# Random yield when the defect density varies from die to die

## Problem

A GaN-on-Si power transistor occupies a die of area $A$. A killer defect is a defect whose presence makes the transistor fail. The following premises define the yield model.

1. A die works if it contains no killer defect, and it fails if it contains one or more.
2. In a die whose killer-defect density is $D$, the number $N$ of killer defects follows the Poisson law with mean $AD$:
$$P(N=k\mid D)=e^{-AD}\,\frac{(AD)^k}{k!},\qquad k=0,1,2,\dots$$
3. The density $D$ is constant within a die. From die to die it is a random variable with probability density $f(D)$ and mean $D_0>0$.

Two assumed forms of $f$ are to be treated. The uniform form is
$$f_U(D)=\frac{1}{2D_0}\quad (0<D<2D_0),$$
and the symmetric triangular form is
$$f_T(D)=\begin{cases} D/D_0^2, & 0<D\le D_0,\\ (2D_0-D)/D_0^2, & D_0<D<2D_0.\end{cases}$$
Both vanish outside the interval $(0,2D_0)$. The yield $Y$ is the probability that a randomly drawn die works.

**Tasks.** (a) Express $Y$ as an average over $f$. (b) Find the yield for the uniform form. (c) Find it for the triangular form. (d) Order the two results and the yield at fixed density $D_0$. (e) Relate the yields to the spread of the density and to the variance of the defect count. (f) Find the mean density among the working dies, and the density that a fixed-density model would infer from the yield. (g) Evaluate the results for $A$ = 0.04 cm² and $D_0$ = 5 cm$^{-2}$.

## Solution

### (a) The yield as an average [3 marks]

By premise 1 a die works when $N=0$. Setting $k=0$ in the Poisson law gives the probability of this event at a given density:
$$P(N=0\mid D)=e^{-AD}.$$
The law of total probability averages this conditional probability over the distribution of $D$:
$$Y=\int_0^\infty f(D)\,e^{-AD}\,dD .$$

Define the dimensionless variables
$$t=\frac{D}{D_0},\qquad x=AD_0 .$$
Here $x$ is the mean number of killer defects per die, because the mean of $AD$ is $AD_0$. With $dD=D_0\,dt$, the probability density of $t$ is $g(t)=D_0f(D_0t)$, and
$$Y(x)=\int_0^\infty g(t)\,e^{-xt}\,dt. \tag{1}$$

The two forms become
$$g_U(t)=\tfrac12\quad(0<t<2),\qquad g_T(t)=\begin{cases}t,&0<t\le1,\\2-t,&1<t<2.\end{cases}$$
The rectangle has width 2 and height $\tfrac12$, hence unit area. The triangle has base 2 and height 1, hence unit area as well. Each form is symmetric about $t=1$, so each has mean $t=1$, which is the required mean $D=D_0$.

If instead every die has the density $D_0$, then $t=1$ for every die and the yield is
$$Y_P(x)=e^{-x}.$$
This fixed-density result serves as the reference in the later parts.

### (b) Uniform density [3 marks]

Inserting $g_U$ into (1) gives, for $x>0$,
$$Y_U=\frac12\int_0^2e^{-xt}\,dt=\frac12\left[-\frac{e^{-xt}}{x}\right]_0^2=\frac{1-e^{-2x}}{2x}.$$
In the original variables,
$$\boxed{Y_U=\frac{1-e^{-2AD_0}}{2AD_0}} \tag{2}$$

### (c) Triangular density [6 marks]

The two sides of the triangle give two integrals, $Y_T=I_1+I_2$. The first follows from integration by parts:
$$I_1=\int_0^1t\,e^{-xt}\,dt=\left[-\frac{t\,e^{-xt}}{x}\right]_0^1+\frac1x\int_0^1e^{-xt}\,dt=-\frac{e^{-x}}{x}+\frac{1-e^{-x}}{x^2}.$$

In the second, substitute $s=2-t$. The limits $t=1$ and $t=2$ become $s=1$ and $s=0$, and the sign of $dt=-ds$ restores their ascending order:
$$I_2=\int_1^2(2-t)\,e^{-xt}\,dt=e^{-2x}\int_0^1s\,e^{xs}\,ds.$$
Integration by parts gives
$$\int_0^1s\,e^{xs}\,ds=\frac{e^x}{x}-\frac{e^x-1}{x^2},$$
and therefore
$$I_2=\frac{e^{-x}}{x}-\frac{e^{-x}-e^{-2x}}{x^2}.$$

In the sum the terms $\mp e^{-x}/x$ cancel. What remains is a perfect square:
$$Y_T=\frac{1-e^{-x}-e^{-x}+e^{-2x}}{x^2}=\frac{(1-e^{-x})^2}{x^2}.$$
In the original variables,
$$\boxed{Y_T=\left(\frac{1-e^{-AD_0}}{AD_0}\right)^2} \tag{3}$$

**Why a square appears.** Let $u_1$ and $u_2$ be independent and uniform on $(0,1)$, and let $t=u_1+u_2$. The probability density of $t$ is the length of the interval of $u_1$ values for which both $u_1$ and $t-u_1$ lie in $(0,1)$. This interval runs from $\max(0,t-1)$ to $\min(1,t)$. Its length is $t$ for $t\le1$ and $2-t$ for $t>1$, which is $g_T(t)$. Since $u_1$ and $u_2$ are independent, the average of the exponential factorises:
$$Y_T(x)=\left(\int_0^1e^{-xu}\,du\right)^2=\left(\frac{1-e^{-x}}{x}\right)^2=\left[Y_U(x/2)\right]^2.$$
The triangular model is thus equivalent to two independent contributions to the killer density, each uniform on $(0,D_0)$. A die works when it escapes both.

### (d) Ordering of the yields [4 marks]

Extract the factor $e^{-x}$ from each result. The identities $1-e^{-2x}=2e^{-x}\sinh x$ and $1-e^{-x}=2e^{-x/2}\sinh(x/2)$ give
$$Y_U=e^{-x}\,\frac{\sinh x}{x},\qquad Y_T=e^{-x}\left(\frac{\sinh(x/2)}{x/2}\right)^2. \tag{4}$$

Write $u=x/2>0$. The first ratio is
$$\frac{Y_T}{Y_P}=\left(\frac{\sinh u}{u}\right)^2 .$$
The function $\sinh u-u$ vanishes at $u=0$ and has the derivative $\cosh u-1>0$ for $u>0$. Hence $\sinh u>u$, and $Y_T>Y_P$.

For the second ratio use $\sinh 2u=2\sinh u\cosh u$:
$$\frac{Y_U}{Y_T}=\frac{2\sinh u\cosh u}{2u}\,\frac{u^2}{\sinh^2u}=\frac{u\cosh u}{\sinh u}.$$
The function $u\cosh u-\sinh u$ vanishes at $u=0$ and has the derivative $u\sinh u>0$ for $u>0$. Hence the ratio exceeds 1. Together,
$$Y_P<Y_T<Y_U\qquad\text{for every }x>0 .$$
At equal mean density, the uniform form gives the highest yield of the three.

### (e) Spread of the density and clustering of the counts [5 marks]

Let $v$ be the variance of $t$, that is, the variance of $D$ divided by $D_0^2$. For the uniform form,
$$v_U=\int_0^2\frac{t^2}{2}\,dt-1=\frac43-1=\frac13 .$$
For the triangular form, $t$ is the sum of two independent variables uniform on $(0,1)$. Each has variance $\tfrac13-\tfrac14=\tfrac1{12}$, and variances of independent variables add:
$$v_T=\frac1{12}+\frac1{12}=\frac16 .$$

**Small $x$.** Taylor's theorem gives, for $y\ge0$,
$$e^{-y}=1-y+\frac{y^2}{2}-r(y),\qquad 0\le r(y)\le\frac{y^3}{6}.$$
Set $y=xt$ and average over $t$. The mean of $t$ is 1 and the mean of $t^2$ is $1+v$. Since $t\le2$, the averaged remainder is at most $4x^3/3$. Therefore
$$Y=1-x+\frac{1+v}{2}\,x^2+O(x^3), \tag{5}$$
with quadratic coefficients $\tfrac12$ for fixed density, $\tfrac7{12}$ for the triangle and $\tfrac23$ for the uniform form. The three yields agree to first order in $x$. The spread of the density enters at second order.

**Large $x$.** Equations (2) and (3) give
$$\lim_{x\to\infty}x\,Y_U=\frac12,\qquad \lim_{x\to\infty}x^2\,Y_T=1 .$$
The uniform yield thus falls as $1/(2x)$ and the triangular yield as $1/x^2$, whereas the fixed-density yield falls exponentially.

How strongly does the form of the density distribution affect the yield as the mean number of killer defects per die grows? The figure shows the three yields against $x=AD_0$, the only parameter on which they depend, with both axes logarithmic. The curves nearly coincide at small $x$ and then separate: the uniform and triangular yields approach straight lines, the power laws just found, while the fixed-density yield bends ever more steeply downwards.

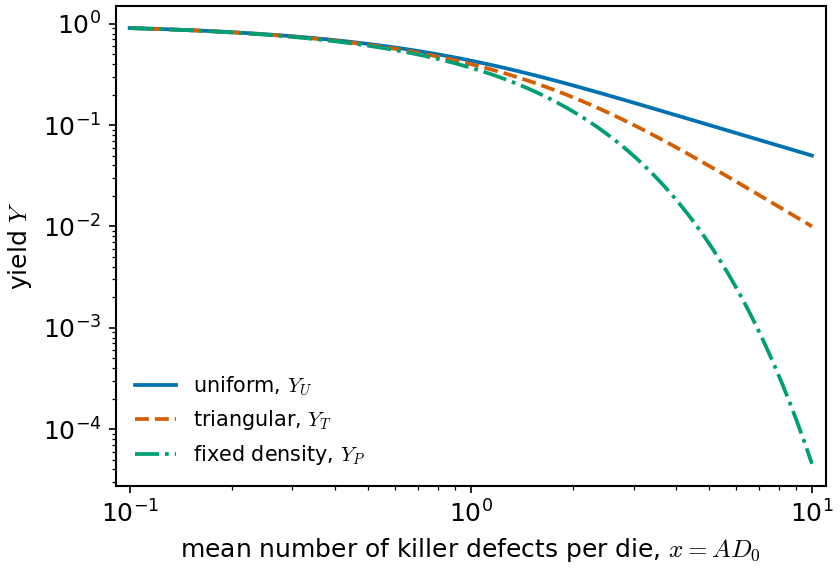

**Counts.** A Poisson variable of mean $AD=xt$ has the second moment $xt+x^2t^2$. Averaging over $t$ gives $x+(1+v)x^2$ for the mean of $N^2$. Subtracting the squared mean $x^2$ gives
$$\operatorname{Var}N=x+v\,x^2,\qquad \frac{\operatorname{Var}N}{x}=1+v\,x. \tag{6}$$
At fixed density $v=0$ and the ratio is 1. For the two distributed densities it exceeds 1: the same mean number of defects is spread less evenly over the dies than a single Poisson law prescribes. This excess variance is the clustering described by the model.

### (f) Densities inferred from working dies and from yield [5 marks]

By Bayes' theorem, the probability density of $t$ among the working dies is $g(t)e^{-xt}/Y(x)$. The mean killer density among them is therefore
$$D_w=\frac{D_0}{Y}\int_0^2t\,g(t)\,e^{-xt}\,dt=-D_0\,\frac{d\ln Y}{dx}.$$
The last step differentiates (1) under the integral sign, which is allowed because $t$ is bounded and the integrand is smooth in $x$. Taking logarithms in (4) and differentiating gives
$$D_{w,U}=D_0\left(1+\frac1x-\coth x\right),\qquad D_{w,T}=D_0\left(1+\frac2x-\coth\frac x2\right). \tag{7}$$
Since $x=AD_0$, the same quantity fixes the response of the yield to die area at constant $D_0$:
$$\frac{d\ln Y}{dA}=-D_w .$$

A model with fixed density would read a yield $Y$ as $e^{-AD_e}$ and infer the density $D_e=-(\ln Y)/A$. With (4),
$$D_{e,U}=D_0-\frac1A\ln\frac{\sinh x}{x},\qquad D_{e,T}=D_0-\frac2A\ln\frac{\sinh(x/2)}{x/2}. \tag{8}$$
Both logarithms are positive because $\sinh u>u$ for $u>0$. The fixed-density reading thus underestimates the true mean $D_0$ in both cases.

### (g) Numerical illustration [4 marks]

The given die area is $A$ = 0.04 cm² and the given mean killer-defect density is $D_0$ = 5 cm$^{-2}$. The mean number of killer defects per transistor is

$x=AD_0$ = 0.20.

The exponentials needed are $e^{-x}$ = 0.81873 and $e^{-2x}$ = 0.67032. Equation (2) gives

$Y_U$ = (1 − 0.67032)/0.40 = 0.8242.

For the triangle, the base of the square in (3) is

(1 − 0.81873)/0.20 = 0.90635,

and its square is $Y_T$ = 0.8215.

The table collects the results of (2), (3), (6), (7) and (8). At fixed density, $D_w$ and $D_e$ both equal $D_0$.

| Density model | Yield | $\operatorname{Var}N/x$ | $D_w$ in cm$^{-2}$ | $D_e$ in cm$^{-2}$ |
|---|---|---|---|---|
| Fixed at $D_0$ | 0.8187 | 1 | 5 | 5 |
| Triangular | 0.8215 | 1.033 | 4.83 | 4.92 |
| Uniform | 0.8242 | 1.067 | 4.67 | 4.83 |

The yields follow the order proved in part (d). The triangular form lies 0.273 percentage points above the fixed-density yield, and the uniform form lies 0.547 percentage points above it.

Expectations add whether or not the dies are independent, so the expected number of working transistors among 1000 dies is 1000 times the yield. This gives 818.7 for fixed density, 821.5 for the triangular form and 824.2 for the uniform form.